# One straight line at every width

A pseudopotential replaces an atom's core by a smooth potential. Part of it acts through projectors, here two overlapping $s$ functions $p_1$ and $p_2$. I test them on a Gaussian orbital whose width I can choose. If its overlaps with the projectors are $c_1$ and $c_2$, the terms containing $p_2$ contribute the energy

$$E = h_{22}c_2^2 + 2h_{12}c_1c_2 .$$

The coefficient $h_{22}$ sets the energy scale; $h_{12}$ couples the two projectors.

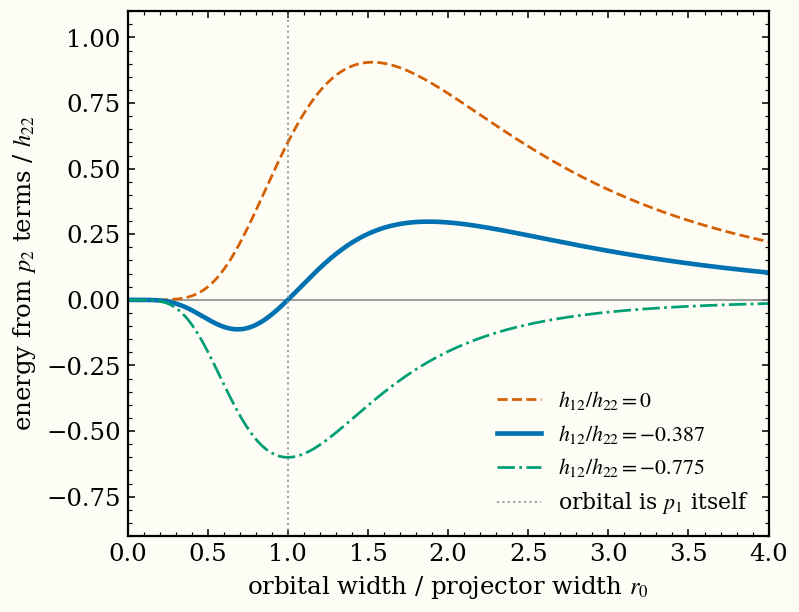

Pick any width and move straight up through the three curves. The orbital is now fixed, so $c_1$ and $c_2$ are just numbers, and $E$ is linear in $h_{12}$. The solid blue curve has half the coupling of the teal one, and the dashed orange curve has none. So blue must lie midway between them. Check it at width 2, then at width 3.

Now stand on the dotted line, where the orbital is $p_1$ itself. Compare the distances of orange and teal from zero. Those two distances tell you which coupling makes $p_2$ invisible to $p_1$: half the teal value. The Hartwigsen–Goedecker–Hutter tables use this choice for two $s$ projectors. You can add the second projector without disturbing the energy that the first one gives to $p_1$.

Here is a new case for you. Someone types the blue curve's $h_{12}$ with a plus sign. Where does the energy go at width 2?

Going from orange to blue lowers the energy by about $0.5\,h_{22}$. Reversing the sign reverses the step, so start at orange and go up by the same amount. You arrive near $1.3\,h_{22}$, above the top of the frame.

That step is exact for an orbital held fixed. In a real atom the orbital would reshape itself in response, and the level would no longer follow a straight line in $h_{12}$.